# Bond alternation in large Hückel rings: the Longuet-Higgins–Salem instability

A conjugated ring lowers its π energy when its bonds become alternately short and long, and it pays for this with the elastic energy of its σ bonds. For a ring of $N=4n+2$ atoms both energies are quadratic in a small distortion. The cost grows as $N$ and the gain as $N\ln N$, so a sufficiently large ring alternates however stiff its σ frame is. We derive this result, the critical size, the different behaviour of rings with $N=4n$, and the size of the alternation at equilibrium.

## Premises

The ring is planar and consists of an even number $N=2M\ge4$ of identical atoms. The nuclei are classical, and the equilibrium structure minimises the ground-state energy calculated at fixed nuclear positions. Four premises define this energy.

**1. The π electrons.** The ring carries $g$ identical, mutually independent π systems, each with one orbital per atom and $N$ electrons. An annulene has $g=1$. The orbitals are orthonormal and the electrons do not interact. The Coulomb integral is the same on every atom, does not depend on the geometry, and is the zero of energy. Resonance integrals connect nearest neighbours and vanish for all other pairs.

**2. The distortion.** The bond lengths are alternately $r_0-u$ and $r_0+u$, with the mean length $r_0$ and all bond angles held fixed. Such a polygon closes for every $u$: the $M$ bond vectors of either kind have equal lengths and equally spaced directions, so each set sums to zero by itself. The ring with $u=0$ is called regular.

**3. The resonance integral.** It is a linear function of the bond length, $\beta(r)=-t+a(r-r_0)$, where $t=|\beta(r_0)|>0$ and $a>0$. The two kinds of bond then have resonance integrals $-t_1$ and $-t_2$, with

$$
t_1=t(1+\delta),\qquad t_2=t(1-\delta),\qquad \delta=\frac{au}{t}. \tag{1}
$$

We take $|\delta|<1$, so that both integrals keep their sign.

**4. The σ frame.** Each bond is a harmonic spring with force constant $K$ and natural length $r_\sigma$. Summing over the $M$ bonds of each kind gives

$$
E_\sigma=\frac{MK}{2}\left[(r_0-u-r_\sigma)^2+(r_0+u-r_\sigma)^2\right]=\frac{NK}{2}\left[(r_0-r_\sigma)^2+u^2\right].
$$

The terms linear in $u$ cancel, and the cost of the distortion is independent of $r_\sigma$:

$$
\Delta E_\sigma=\frac{NK}{2}u^2=\frac{NKt^2}{2a^2}\,\delta^2. \tag{2}
$$

When rings of different size are compared, $t$, $a$ and $K$ are kept the same. Stability below means stability against the coordinate $u$ of premise 2.

## The orbital energies

Divide the ring into $M$ cells, labelled $l=0,\dots,M-1$, each containing two atoms joined by a bond of type 1. Let $A_l$ and $B_l$ be the coefficients of a molecular orbital on the first and second atom of cell $l$. The Hückel equations for the orbital energy $\varepsilon$ are

$$
\varepsilon A_l=-t_1B_l-t_2B_{l-1},\qquad \varepsilon B_l=-t_1A_l-t_2A_{l+1},
$$

with the cell index taken modulo $M$. They are unchanged by a shift of one cell, so by Bloch's theorem the solutions can be chosen as waves. We write them with a phase $\varphi$ per atom:

$$
A_l=A\,e^{2il\varphi},\qquad B_l=B\,e^{i(2l+1)\varphi}.
$$

Closure of the ring requires $e^{2iM\varphi}=1$, that is,

$$
\varphi=\varphi_k=\frac{2\pi k}{N},\qquad k\ \text{an integer}.
$$

Replacing $k$ by $k+M$ adds $\pi$ to $\varphi$ and gives the same wave with the sign of $B$ reversed. The distinct solutions therefore come from any $M=N/2$ consecutive values of $k$, and $\sum_k$ denotes a sum over such a set.

Insert the waves in the Hückel equations. By (1),

$$
t_1e^{\pm i\varphi}+t_2e^{\mp i\varphi}=2t(\cos\varphi\pm i\delta\sin\varphi),
$$

and the equations reduce to

$$
-2t\begin{pmatrix}0&\cos\varphi+i\delta\sin\varphi\\ \cos\varphi-i\delta\sin\varphi&0\end{pmatrix}\begin{pmatrix}A\\B\end{pmatrix}=\varepsilon\begin{pmatrix}A\\B\end{pmatrix}. \tag{3}
$$

The secular determinant vanishes when $\varepsilon^2=4t^2(\cos^2\varphi+\delta^2\sin^2\varphi)$, so the orbital energies are

$$
\varepsilon_\pm(\varphi_k)=\pm2t\sqrt{\cos^2\varphi_k+\delta^2\sin^2\varphi_k}. \tag{4}
$$

Two levels for each of $M$ values of $k$ account for all $N$ orbitals of one π system.

## The total energy

The $N$ electrons of each π system fill the $M$ levels $\varepsilon_-$ in pairs. If a pair of levels $\varepsilon_\pm$ lies at zero, its two electrons contribute no energy however they are distributed. In either case

$$
E_\pi(\delta)=-4gt\sum_k\sqrt{\cos^2\varphi_k+\delta^2\sin^2\varphi_k}. \tag{5}
$$

Each square root is a non-decreasing function of $|\delta|$, and those with $\sin\varphi_k\ne0$ increase strictly. The π electrons thus favour alternation in a ring of any even size, and the outcome depends on how their gain compares with (2). To make the comparison, define the dimensionless coupling constant

$$
\lambda=\frac{4ga^2}{\pi Kt}. \tag{6}
$$

We take $\lambda<4/\pi$, a condition that will be shown to keep the minimum inside $|\delta|<1$. Since $Kt/a^2=4g/\pi\lambda$, the sum of (2) and (5), measured from the regular ring, is

$$
\Delta E(\delta)=\frac{2gNt}{\pi\lambda}\,\delta^2-4gt\sum_k\left[\sqrt{\cos^2\varphi_k+\delta^2\sin^2\varphi_k}-|\cos\varphi_k|\right]. \tag{7}
$$

This function is even in $\delta$, because reversing the sign of $\delta$ exchanges the short and the long bonds. Apart from the overall factor $gt$, it depends on the parameters through $\lambda$ and $N$.

The behaviour of (7) at small $\delta$ depends on whether $\cos\varphi_k$ vanishes for some $k$. The condition $\varphi_k=\pi/2$ means $k=N/4$, which is an integer for $N=4n$ and is not one for $N=4n+2$. The two series must be treated separately; in both, $n\ge1$.

## Rings of 4n + 2 atoms

### The stability criterion

Here $M=2n+1$, and we choose $k=-n,\dots,n$. The extreme phases are

$$
\varphi_{\pm n}=\pm\left(\frac{\pi}{2}-\frac{\pi}{N}\right),
$$

so every $\cos\varphi_k$ is positive and at least $\sin(\pi/N)$. The binomial series gives

$$
\sqrt{\cos^2\varphi+\delta^2\sin^2\varphi}=\cos\varphi\,\sqrt{1+\delta^2\tan^2\varphi}=\cos\varphi+\frac{\delta^2\sin^2\varphi}{2\cos\varphi}+O(\delta^4).
$$

It converges for all $k$ together when $|\delta|<\tan(\pi/N)$. The gain in π energy is then

$$
E_\pi(0)-E_\pi(\delta)=2gt\,S_N\,\delta^2+O(\delta^4),\qquad S_N=\sum_{k=-n}^{n}\frac{\sin^2\varphi_k}{\cos\varphi_k}. \tag{8}
$$

Each term of $S_N$ comes from the mixing of one occupied orbital with one empty orbital. At $\delta=0$ the matrix in (3) has the eigenvectors $(1,\pm1)/\sqrt2$, whose energies are separated by $4t\cos\varphi$. The part of the matrix proportional to $\delta$ has no diagonal elements in this basis, and it couples the two vectors with an element of modulus $2t|\delta\sin\varphi|$. Second-order perturbation theory lowers the occupied level by

$$
\frac{(2t\delta\sin\varphi)^2}{4t\cos\varphi}=t\delta^2\,\frac{\sin^2\varphi}{\cos\varphi},
$$

and multiplication by the $2g$ electrons in levels of that phase reproduces the term in (8). The coupling is strongest where the separation is smallest, at the highest occupied levels $k=\pm n$.

Adding the σ cost to (8) gives

$$
\Delta E=\frac{2gNt}{\pi}\left(\frac1\lambda-L_N\right)\delta^2+O(\delta^4),\qquad L_N=\frac{\pi}{N}S_N. \tag{9}
$$

The regular ring is a local maximum of the energy along $u$ when the bracket is negative. By (6) this criterion has two equivalent forms:

$$
\lambda L_N>1\qquad\Longleftrightarrow\qquad K<K_N=\frac{4ga^2}{\pi t}\,L_N. \tag{10}
$$

In terms of the displacement, the quadratic term of (9) is $\tfrac12N(K-K_N)u^2$. The π electrons therefore reduce the force constant per bond for this distortion by $K_N$.

### The logarithmic growth of the gain

The quantity $L_N$ is a pure number fixed by the ring size. To find it for large $N$, measure the phase from $\pi/2$ by setting $\psi=\pi/2-\varphi_k$ and $j=n-k$. Then

$$
L_N=\frac{\pi}{2M}\sum_{j=0}^{M-1}\frac{\cos^2\psi_j}{\sin\psi_j},\qquad \psi_j=\frac{\pi}{M}\left(j+\frac12\right).
$$

This is half of a midpoint Riemann sum on the interval $(0,\pi)$. The corresponding integral diverges, because the summand has a simple pole at each end. We separate the poles by defining

$$
w(\psi)=\frac{\cos^2\psi}{\sin\psi}-\frac1\psi-\frac1{\pi-\psi},
$$

which has finite limits at $0$ and $\pi$ and is therefore continuous on the closed interval. The points $\psi_j$ lie symmetrically about $\pi/2$, so the two pole terms give equal sums, each equal to $(M/\pi)\sum_j(j+\tfrac12)^{-1}$. Hence

$$
L_N=\sum_{j=0}^{M-1}\frac{1}{j+\frac12}+\frac{\pi}{2M}\sum_{j=0}^{M-1}w(\psi_j). \tag{11}
$$

The first sum is twice the sum of the reciprocals of the odd integers below $2M$. In terms of the harmonic numbers $h_M=\sum_{p=1}^{M}1/p$ it equals $2h_{2M}-h_M$. With the standard limit $h_M=\ln M+\gamma+o(1)$, where $\gamma$ is Euler's constant and $o(1)$ denotes a term that vanishes as $M\to\infty$,

$$
\sum_{j=0}^{M-1}\frac{1}{j+\frac12}=\ln(4M)+\gamma+o(1).
$$

The second term of (11) is a Riemann sum of a continuous function and tends to $\tfrac12\int_0^\pi w\,d\psi$. Since $\cos^2\psi/\sin\psi=1/\sin\psi-\sin\psi$, an antiderivative of $w$ is

$$
W(\psi)=\ln\tan\frac\psi2+\cos\psi-\ln\frac{\psi}{\pi-\psi}.
$$

As $\psi\to0$ it tends to $\ln(\pi/2)+1$, and as $\psi\to\pi$ it tends to $\ln(2/\pi)-1$. Therefore

$$
\frac12\int_0^\pi w(\psi)\,d\psi=\ln\frac2\pi-1.
$$

Adding the two parts of (11) and putting $M=N/2$ gives

$$
L_N=\ln\frac{4N}{\pi}+\gamma-1+o(1). \tag{12}
$$

The quadratic term of the π gain (8) is accordingly

$$
2gt\,S_N\,\delta^2=\frac{2gN}{\pi}\,t\,\delta^2\left[\ln N+\ln\frac4\pi+\gamma-1+o(1)\right]. \tag{13}
$$

The logarithm comes from the first sum in (11). Near the gap, the separation of the $j$th pair of levels is proportional to $(j+\tfrac12)/N$ while their coupling tends to a constant, and the contributions of successive pairs form a harmonic series.

### The critical size

The ratio of the quadratic π gain to the σ cost is $\lambda L_N$. By (12), $L_N$ increases without bound, whereas $\lambda$ does not depend on $N$. **For every $\lambda>0$, all sufficiently large rings of $4n+2$ atoms are unstable against bond alternation.** This is the Longuet-Higgins–Salem instability.

Setting the large-$N$ form (12) equal to $1/\lambda$ and solving for $N$ gives the critical size

$$
N_c=\frac{\pi}{4}\exp\left(\frac1\lambda+1-\gamma\right). \tag{14}
$$

As $\lambda\to0$ the threshold moves to large $N$, where the remainder in (12) vanishes, so the ratio of the threshold size to $N_c$ tends to 1. For a particular ring the finite sum in (10) decides. Because $1/\lambda$ is proportional to $K/g$, the critical size depends exponentially on the stiffness of the σ frame, and a second π system halves the term $1/\lambda$ in the exponent.

## Rings of 4n atoms

For $N=4n$ the value $k=n$ gives $\varphi_k=\pi/2$. The regular ring then has two orbitals at zero energy in each π system, with two electrons between them. By (4), alternation splits these orbitals to $\pm2t|\delta|$. Both electrons enter the lower one, and each π system gains $4t|\delta|$.

All other terms of (7) have $\cos\varphi_k\ne0$ and can be expanded as before, so they are of order $\delta^2$, as is the σ cost. Thus

$$
\Delta E=-4gt\,|\delta|+O(\delta^2). \tag{15}
$$

The energy has a cusp at the regular geometry. For small enough $|\delta|$ the linear gain exceeds the quadratic terms, whatever the value of $K$. A ring of $4n$ atoms therefore alternates at every size and for every $\lambda>0$.

## The equilibrium alternation

The expansions (9) and (15) decide whether the regular ring is stable. To locate the minimum we return to the full energy (7) and differentiate it with respect to $\delta^2$, for $\delta>0$:

$$
\frac{d\,\Delta E}{d(\delta^2)}=\frac{2gNt}{\pi}\left[\frac1\lambda-F_N(\delta)\right],\qquad F_N(\delta)=\frac{\pi}{N}\sum_k\frac{\sin^2\varphi_k}{\sqrt{\cos^2\varphi_k+\delta^2\sin^2\varphi_k}}. \tag{16}
$$

Every nonzero term of $F_N$ decreases strictly with $\delta$. The bracket in (16) therefore increases strictly and changes sign at most once.

At $\delta=1$ all the denominators equal 1. For $M\ge2$ the sum $\sum_k\cos2\varphi_k$ vanishes, so $\sum_k\sin^2\varphi_k=M/2$ and $F_N(1)=\pi/4$. The condition $\lambda<4/\pi$ makes the bracket positive at this end. At the other end, $F_N$ tends to $L_N$ for $N=4n+2$. For $N=4n$ it diverges, since the term $k=n$ equals $\pi/N\delta$.

Two cases follow. If $N=4n+2$ and $\lambda L_N\le1$, the bracket is positive for all $0<\delta<1$, and the regular ring is the minimum over the whole range. If $N=4n+2$ and $\lambda L_N>1$, or if $N=4n$, there are two equivalent minima $\delta=\pm\delta_N$, where $\delta_N$ is the unique root in $(0,1)$ of

$$
F_N(\delta_N)=\frac1\lambda. \tag{17}
$$

The long and short bonds then differ in length by $2u=2t\delta_N/a$.

The radicand in (4) can be written as $\delta^2+(1-\delta^2)\cos^2\varphi_k$, which is smallest where $|\cos\varphi_k|$ is smallest. The gap between the highest occupied and the lowest empty orbital is therefore

$$
G=\begin{cases}4t\sqrt{\sin^2(\pi/N)+\delta^2\cos^2(\pi/N)},&N=4n+2,\\[4pt] 4t|\delta|,&N=4n.\end{cases} \tag{18}
$$

### The limit of an infinite ring

At fixed $\delta>0$ the summand of $F_N$ is continuous, and the phases cover an interval of length $\pi$ with spacing $2\pi/N$. For both series the sum therefore tends to the same integral. With $m=1-\delta^2$, and the symmetry of the integrand about $\pi/2$,

$$
F_\infty(\delta)=\int_0^{\pi/2}\frac{\sin^2\varphi\,d\varphi}{\sqrt{1-m\sin^2\varphi}}=\frac{\mathcal K(m)-\mathcal E(m)}{m}. \tag{19}
$$

Here $\mathcal K(m)$ and $\mathcal E(m)$ are the complete elliptic integrals, the integrals of $(1-m\sin^2\varphi)^{-1/2}$ and $(1-m\sin^2\varphi)^{1/2}$ from $0$ to $\pi/2$. The last step uses $m\sin^2\varphi=1-(1-m\sin^2\varphi)$.

As $\delta\to0$, the standard limits $\mathcal K-\ln(4/\delta)\to0$ and $\mathcal E\to1$ give $F_\infty\simeq\ln(4/\delta)-1$. The function $F_\infty$ thus falls strictly from infinity to $\pi/4$, and $F_\infty=1/\lambda$ has one root $\delta_\infty>0$. For any two values of $\delta$ on either side of this root, the bracket in (16) has opposite signs once $N$ is large enough. Hence $\delta_N\to\delta_\infty$ along both series, and by (18) both have the limiting gap $4t\delta_\infty$. The distinction between $4n$ and $4n+2$ disappears in this limit.

For $\lambda\to0$ the root is small, and the logarithmic form of $F_\infty$ together with (14) gives

$$
\delta_\infty\simeq4\exp\left(-1-\frac1\lambda\right),\qquad N_c\,\delta_\infty\simeq\pi e^{-\gamma}. \tag{20}
$$

The coupling constant cancels from the product. By (18), a regular ring of the critical size has the gap $4\pi t/N_c\simeq e^{\gamma}\cdot4t\delta_\infty$. At weak coupling, alternation therefore sets in when the gap of the regular ring has fallen to $e^\gamma$ times the gap of the infinite alternating ring.

## Illustration: cyclo[18]carbon with two π systems

We model cyclo[18]carbon, $\mathrm{C}_{18}$, as a planar ring in which each atom gives two of its four valence electrons to the σ frame. The other two enter π systems built from the $p$ orbitals perpendicular to the plane and from the radial $p$ orbitals in the plane. These two sets have opposite parity under reflection in the plane and do not mix. We assume that the radial set is also decoupled from the σ frame and that both sets have the same Hückel parameters. Then $g=2$ and $N=18$, which is $4n+2$ with $n=4$.

The assumed parameters are $t$ = 3.0 eV, $a$ = 5.0 eV/Å and $K$ = 50 eV/Å². All the results below belong to this model. Equation (6) gives $\lambda$ = 0.424, which is below $4/\pi$.

The sum in (8) is

$$
S_{18}=2\sum_{k=1}^{4}\frac{\sin^2(\pi k/9)}{\cos(\pi k/9)}.
$$

Its value is 15.50, of which the highest occupied levels, $k=\pm4$, supply 72 per cent. It follows that $L_{18}$ = 2.705 and $\lambda L_{18}$ = 1.15. This exceeds 1, so the regular ring is unstable.

Solving (17) gives $\delta_{18}$ = 0.120, and the long and short bonds differ by $2u$ = 0.144 Å. At this geometry the two π systems together gain 2.480 eV and the σ frame loses 2.323 eV. Each of the two alternating structures lies 0.156 eV below the regular ring. By (18), the distortion widens the orbital gap from 2.08 eV to 2.52 eV.

The table places this ring among its neighbours in the $4n+2$ series, with the same parameters and $g=2$.

| $N$ | $L_N$ from the finite sum | $\ln(4N/\pi)+\gamma-1$ | $\lambda L_N$ | Equilibrium $\lvert\delta\rvert$ |
|---|---|---|---|---|
| 6 | 1.571 | 1.611 | 0.667 | 0 |
| 10 | 2.107 | 2.121 | 0.894 | 0 |
| 14 | 2.451 | 2.458 | 1.040 | 0.074 |
| 18 | 2.705 | 2.709 | 1.148 | 0.120 |
| 22 | 2.907 | 2.910 | 1.234 | 0.133 |

The finite sums put the threshold between $N=10$ and $N=14$, and (14) gives $N_c$ = 12.6, within that interval. Over the last three rows the alternation rises towards the limit $\delta_\infty$ = 0.144 obtained from (19).

The single well at $N=10$ gives way to a shallow double well at $N=18$ and a deeper one at $N=22$ in the figure, which shows the full energy (7) against $\delta$ for $g=2$, $t$ = 3.0 eV and $\lambda$ = 0.424. The ring with $N=16$, a member of the $4n$ series, has the cusp (15) at the regular geometry instead of a smooth maximum, and it gains much more by alternating.

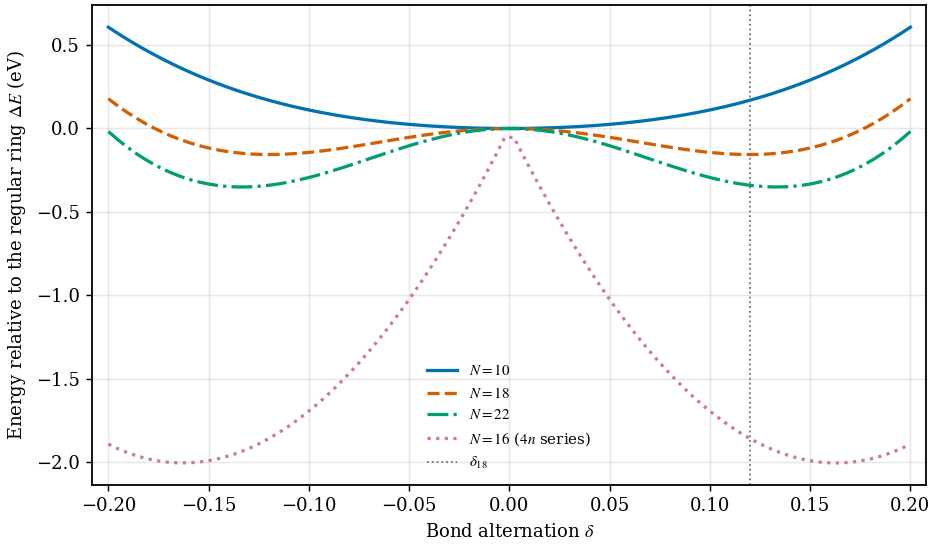

With one π system and the same $t$, $a$ and $K$, the coupling constant would be halved. Then $\lambda L_{18}$ = 0.574, the regular ring of 18 atoms is stable, and (14) moves the critical size to $N_c$ = 133. By (10), the critical force constant $K_{18}$ is 28.7 eV/Å² for one π system and 57.4 eV/Å² for two. The assumed $K$ lies between these values, so the σ frame of the model holds the ring regular against one π system and yields to the combined gain of two.